Dear colleague,

The elastic compliances of a crystal under pressure can be read from the thermal fluctuations of its simulation cell. The relation I derive for you is
\begin{equation}\label{main}
\langle\delta\varepsilon_{ij}\,\delta\varepsilon_{kl}\rangle=\frac{k_BT}{V}\,S_{ijkl}.
\end{equation}
Here $\delta\varepsilon_{ij}$ is the deviation of the cell strain from its mean, $V$ is the mean cell volume, and $S_{ijkl}$ is the compliance for small extra stresses applied on top of the pressure $P$. The compliance is isothermal if the simulation has a thermostat and adiabatic if it has none.

These are my premises. The nuclei are classical. $N$ atoms fill a periodic cell whose edge vectors are the columns of a matrix $h$. The barostat holds a hydrostatic pressure $P$ and lets all six independent strain components fluctuate. The trajectory samples its ensemble, and the crystal stays near one stable minimum of the relevant thermodynamic potential. Energy, entropy and free energy are smooth functions of strain and, at fixed strain, are proportional to $N$. I work to leading order in $1/N$. Repeated indices are summed, and stress is positive in tension.

First, the strain. Let $h_0$ be a reference cell of volume $V_0$, to be chosen shortly. The polar decomposition writes every cell near it as
\begin{equation}\label{polar}
h=R\,(1+\varepsilon)\,h_0,
\end{equation}
with $R$ a rotation and $\varepsilon$ a symmetric matrix. A rotation of the whole cell changes neither its energy nor its volume, so both depend on $h$ through $\varepsilon$ alone. From your trajectory you obtain $\varepsilon$ by forming $A=hh_0^{-1}$ and taking $1+\varepsilon=(A^{\mathsf T}A)^{1/2}$, which removes $R$. The Lagrangian strain, in which elastic constants under pressure are defined here, is
\begin{equation}\label{eta}
\eta=\tfrac12\left(A^{\mathsf T}A-1\right)=\varepsilon+\tfrac12\varepsilon^2 .
\end{equation}

Now take a simulation with a thermostat at temperature $T$. Let $F(\varepsilon,T)$ be the Helmholtz free energy of the atoms in a fixed cell. Integrating the Boltzmann factor over atomic positions and momenta leaves the probability density of the strain,
\begin{equation}\label{prob}
p(\varepsilon)\propto w(\varepsilon)\exp\left[-\frac{F(\varepsilon,T)+PV(\varepsilon)}{k_BT}\right].
\end{equation}
The factor $w$ collects the Jacobian of the change of variables from $h$ to $R$ and $\varepsilon$, and any power of the volume that belongs to the barostat's integration measure. I take $\ln w$ to be smooth, with derivatives that do not grow with $N$. The kinetic energy of the cell, quadratic in its momenta with constant masses, integrates to a constant.

I choose $h_0$ as the cell that minimises $F+PV$, and expand about it. The free energy has the expansion
\begin{equation}\label{F}
\frac{F-F_0}{V_0}=\tau^0_{ij}\eta_{ij}+\tfrac12C_{ijkl}\,\eta_{ij}\eta_{kl}+O(\eta^3).
\end{equation}
This defines $C_{ijkl}$: it is the second derivative of the free energy per reference volume with respect to Lagrangian strain, taken at the compressed cell $h_0$. It is symmetric under $i\leftrightarrow j$, under $k\leftrightarrow l$, and under exchange of the two pairs. The volume follows from the determinant,
\begin{equation}\label{vol}
\frac{V}{V_0}=\det(1+\varepsilon)=1+\mathrm{tr}\,\varepsilon+\tfrac12\left[(\mathrm{tr}\,\varepsilon)^2-\mathrm{tr}\,\varepsilon^2\right]+O(\varepsilon^3).
\end{equation}

At the minimum the terms linear in $\varepsilon$ must cancel. Since $\eta=\varepsilon$ to first order, this requires
\begin{equation}\label{tau}
\tau^0_{ij}=-P\,\delta_{ij}.
\end{equation}
The second-order terms need care, because $\eta$ itself contains $\varepsilon^2/2$. The linear term of \eqref{F} therefore contributes $-\tfrac12P\,\mathrm{tr}\,\varepsilon^2$. Adding the elastic term and the second-order part of $PV$ gives
\begin{equation}\label{second}
\frac{F+PV-G_0}{V_0}=\tfrac12C_{ijkl}\,\varepsilon_{ij}\varepsilon_{kl}+\tfrac12P\left[(\mathrm{tr}\,\varepsilon)^2-2\,\mathrm{tr}\,\varepsilon^2\right]+O(\varepsilon^3),
\end{equation}
where $G_0$ is the value of $F+PV$ at the minimum. The bracket is itself a quadratic form in $\varepsilon$, so the right-hand side is $\tfrac12B_{ijkl}\varepsilon_{ij}\varepsilon_{kl}$ with
\begin{equation}\label{B}
B_{ijkl}=C_{ijkl}+P\left(\delta_{ij}\delta_{kl}-\delta_{ik}\delta_{jl}-\delta_{il}\delta_{jk}\right).
\end{equation}
This is the Birch tensor for hydrostatic pressure.

To call its inverse a compliance, I must show that $B$ connects stress and strain. Deform the cell by $1+\varepsilon$ without rotation. The stress conjugate to $\eta$ is $\tau_{ij}=-P\delta_{ij}+C_{ijkl}\eta_{kl}$ to first order, and the Cauchy stress, the force per actual area, is
\begin{equation}\label{cauchy}
\sigma=\frac{(1+\varepsilon)\,\tau\,(1+\varepsilon)}{\det(1+\varepsilon)}.
\end{equation}
To first order the two outer factors contribute $-2P\varepsilon_{ij}$, and the determinant contributes $+P\delta_{ij}\,\mathrm{tr}\,\varepsilon$. Hence
\begin{equation}\label{hooke}
\sigma_{ij}+P\delta_{ij}=C_{ijkl}\varepsilon_{kl}+P\delta_{ij}\,\mathrm{tr}\,\varepsilon-2P\varepsilon_{ij}=B_{ijkl}\,\varepsilon_{kl}.
\end{equation}
An extra stress on top of the pressure thus produces the strain $\varepsilon_{ij}=S_{ijkl}(\sigma_{kl}+P\delta_{kl})$, where $S$ is the inverse of $B$ on symmetric matrices:
\begin{equation}\label{S}
S_{ijmn}B_{mnkl}=\tfrac12\left(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk}\right).
\end{equation}

Next comes the Gaussian average. A symmetric matrix has six independent entries, while the double sums count each off-diagonal entry twice. I therefore use the vector
\begin{equation}\label{mandel}
e=\left(\varepsilon_{11},\varepsilon_{22},\varepsilon_{33},\sqrt2\,\varepsilon_{23},\sqrt2\,\varepsilon_{13},\sqrt2\,\varepsilon_{12}\right),
\end{equation}
whose squared length is $\varepsilon_{ij}\varepsilon_{ij}$. In these coordinates $B_{ijkl}\varepsilon_{ij}\varepsilon_{kl}=e^{\mathsf T}Me$, where $M$ is the six-by-six matrix of the linear map $B$. Stability means that $M$ is positive definite. The quadratic part of the density is
\begin{equation}\label{gauss}
p(e)\propto\exp\left(-\frac{V_0}{2k_BT}\,e^{\mathsf T}Me\right).
\end{equation}

Its covariance follows by integration by parts. The integral of $\partial(e_bp)/\partial e_a$ over all $e$ vanishes, because $p$ decays in every direction. Carrying out the derivative gives
\begin{equation}\label{parts}
\delta_{ab}=\frac{V_0}{k_BT}\,M_{ac}\langle e_ce_b\rangle,
\qquad\text{so}\qquad
\langle e_ae_b\rangle=\frac{k_BT}{V_0}\left(M^{-1}\right)_{ab}.
\end{equation}
The coordinates $e$ belong to an orthonormal basis of the symmetric matrices, so $M^{-1}$ is the matrix of $S$ in the same basis. Translated back to tensor components, \eqref{parts} is \eqref{main}, with $V_0$ in place of $V$ and $\varepsilon$ in place of $\delta\varepsilon$.

The terms I left out do not alter the leading order. Set $e=x/\sqrt N$. The quadratic exponent is then independent of $N$, since $V_0$ is proportional to $N$. The cubic terms of $F+PV$ and the linear term of $\ln w$ are both odd in $x$ and carry a factor $N^{-1/2}$. All other terms are of order $1/N$ or smaller. An odd perturbation shifts the mean of $x$ by order $N^{-1/2}$, but to first order it leaves $\langle x_ax_b\rangle$ unchanged. The covariance about the mean therefore differs from the Gaussian one by a relative amount of order $1/N$. The same holds for the replacement of $V_0$ by the mean volume. This completes the isothermal case.

Now switch the thermostat off and keep the barostat. The conserved quantity is $H=E+PV+K_c$, with $E$ the energy of the atoms and $K_c$ the kinetic energy of the cell. Let $\Sigma(E,\varepsilon)$ be the entropy of the atoms at fixed cell. The number of atomic states compatible with a given strain is proportional to $\exp(\Sigma/k_B)$. Integrating over the fixed number of cell momenta adds a power of the temperature whose exponent does not depend on $N$, and this goes into $w$. With $s(\varepsilon)=\Sigma\left(H-PV(\varepsilon),\varepsilon\right)$, the density is
\begin{equation}\label{nph}
p(\varepsilon)\propto w(\varepsilon)\exp\left[s(\varepsilon)/k_B\right].
\end{equation}

To expand $s$, define $\Phi(\Sigma,e)=E(\Sigma,e)+PV(e)$. By construction $\Phi(s(e),e)=H$ for every $e$. One derivative of this identity gives
\begin{equation}\label{d1}
T\,\frac{\partial s}{\partial e_a}+\left(\frac{\partial\Phi}{\partial e_a}\right)_{\Sigma}=0,
\end{equation}
because $\partial E/\partial\Sigma=T$. At the most probable cell the first term vanishes, and so does the second. In the next derivative, every term that contains a first derivative of $s$ also vanishes there, which leaves
\begin{equation}\label{d2}
\frac{\partial^2s}{\partial e_a\partial e_b}=-\frac1T\left(\frac{\partial^2\Phi}{\partial e_a\partial e_b}\right)_{\Sigma}.
\end{equation}
The exponent $s/k_B$ is therefore a constant minus the second-order part of $E+PV$ at constant entropy, divided by $k_BT$. The algebra from \eqref{F} to \eqref{parts} applies again, with $F$ at constant $T$ replaced by $E$ at constant $\Sigma$. The result is \eqref{main} with the adiabatic compliance.

The two cases can be compared directly. Choose $H$ so that the most probable cell has temperature $T$. Because $(\partial F/\partial e_a)_T=(\partial E/\partial e_a)_\Sigma$, both ensembles then share the same $h_0$. Differentiating this equality once more at constant $T$, and using $dT=0$ to eliminate the change of entropy, gives
\begin{equation}\label{schur}
\left(\frac{\partial^2F}{\partial e_a\partial e_b}\right)_T=\left(\frac{\partial^2E}{\partial e_a\partial e_b}\right)_\Sigma-\frac{C_V}{T}\left(\frac{\partial T}{\partial e_a}\right)_\Sigma\left(\frac{\partial T}{\partial e_b}\right)_\Sigma ,
\end{equation}
where $C_V$ is the heat capacity at fixed cell and $\partial^2E/\partial\Sigma^2=T/C_V$. In a cubic crystal, symmetry makes the temperature change isotropic: $(\partial T/\partial\varepsilon_{ij})_\Sigma=-\gamma T\delta_{ij}$, which defines the Gr\"uneisen parameter $\gamma$. Hence
\begin{equation}\label{adiso}
B^{\rm ad}_{ijkl}=B^{\rm iso}_{ijkl}+\frac{\gamma^2TC_V}{V_0}\,\delta_{ij}\delta_{kl}.
\end{equation}
The thermostat changes the volume fluctuation if $\gamma\neq0$, and it leaves the shear fluctuations unchanged at this order.

For a cubic crystal with axes along 1, 2 and 3, I write $B_{11}=B_{1111}$, $B_{12}=B_{1122}$ and $B_{44}=B_{2323}$, and likewise for $C$. Equation \eqref{B} then reads
\begin{equation}\label{cubicB}
B_{11}=C_{11}-P,\qquad B_{12}=C_{12}+P,\qquad B_{44}=C_{44}-P.
\end{equation}
Inverting the block for the three normal strains gives
\begin{equation}\label{cubicS}
S_{1111}=\frac{B_{11}+B_{12}}{(B_{11}-B_{12})(B_{11}+2B_{12})},\qquad
S_{1122}=\frac{-B_{12}}{(B_{11}-B_{12})(B_{11}+2B_{12})}.
\end{equation}
In the coordinates $e$ each shear entry of $M$ is $2B_{44}$, and $e_6^2=2\varepsilon_{12}^2$, so $S_{1212}=1/(4B_{44})$. In the engineering notation, where the shear strain is $2\varepsilon_{12}$, the same compliance is $S_{44}=4S_{1212}=1/B_{44}$. Positive definiteness of $M$ requires $B_{11}>B_{12}$, $B_{11}+2B_{12}>0$ and $B_{44}>0$.

Three averages then return the three elastic constants. With $\Delta=\mathrm{tr}\,\delta\varepsilon$, the fractional volume change to first order, \eqref{main} and \eqref{cubicS} give
\begin{equation}\label{modes}
\langle\Delta^2\rangle=\frac{k_BT}{VK},\qquad
\langle(\delta\varepsilon_{11}-\delta\varepsilon_{22})^2\rangle=\frac{2k_BT}{V(B_{11}-B_{12})},\qquad
\langle\delta\varepsilon_{12}^2\rangle=\frac{k_BT}{4VB_{44}},
\end{equation}
where $K=(B_{11}+2B_{12})/3$ is the bulk modulus at pressure $P$. Solving for the Lagrangian constants yields
\begin{align}
C_{11}+2C_{12}&=\frac{3k_BT}{V\langle\Delta^2\rangle}-P,\label{r1}\\
C_{11}-C_{12}&=\frac{2k_BT}{V\langle(\delta\varepsilon_{11}-\delta\varepsilon_{22})^2\rangle}+2P,\label{r2}\\
C_{44}&=\frac{k_BT}{4V\langle\delta\varepsilon_{12}^2\rangle}+P.\label{r3}
\end{align}

As an illustration, take a model of MgO at 30 GPa and 300 K. The compiled values $C_{11}=306$, $C_{12}=95$ and $C_{44}=157$ GPa (R\aa sander 2015) come without a stated temperature or pressure; I assume that they are isothermal values at this temperature and zero pressure. I further assume that the Lagrangian constants, each defined at the cell of the current pressure, grow linearly with pressure, with slopes 10, 0.5 and 2 in the same order. The model constants at 30 GPa are then 606, 110 and 217 GPa. Equation \eqref{cubicB} turns them into $B_{11}=576$, $B_{12}=140$ and $B_{44}=187$ GPa, which satisfy the stability conditions.

Let the mean cell be a cube with an assumed edge of 2 nm. With a thermostat, the root-mean-square normal strain is 0.0997 \%, and that of $\delta\varepsilon_{12}$ is 0.0832 \%. Two different normal strains have the correlation coefficient $S_{1122}/S_{1111}=-0.196$: when one edge lengthens, the others tend to shorten. If you inverted the shear variance without adding $P$ as in \eqref{r3}, you would report 187 GPa for $C_{44}$ instead of 217 GPa.

The root-mean-square fluctuations of the three strain combinations in \eqref{modes} are plotted against pressure for this model with a thermostat, with the temperature held at 300 K and the mean cell edge at 2 nm. All three fall as the pressure rises, most strongly for $\delta\varepsilon_{11}-\delta\varepsilon_{22}$ and least for the shear strain $\delta\varepsilon_{12}$.

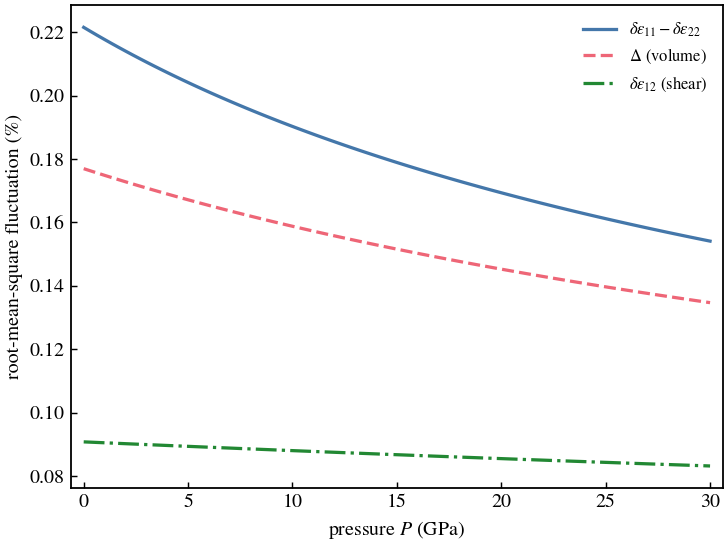

For the run without a thermostat, assume that the cell holds 1000 atoms with the classical harmonic heat capacity $C_V=3Nk_B$, and that $\gamma=1.5$. Equation \eqref{adiso} raises the bulk modulus from 285.3 to 288.8 GPa. The root-mean-square volume fluctuation falls from 0.1347 \% to 0.1339 \%, while the shear fluctuation keeps its value.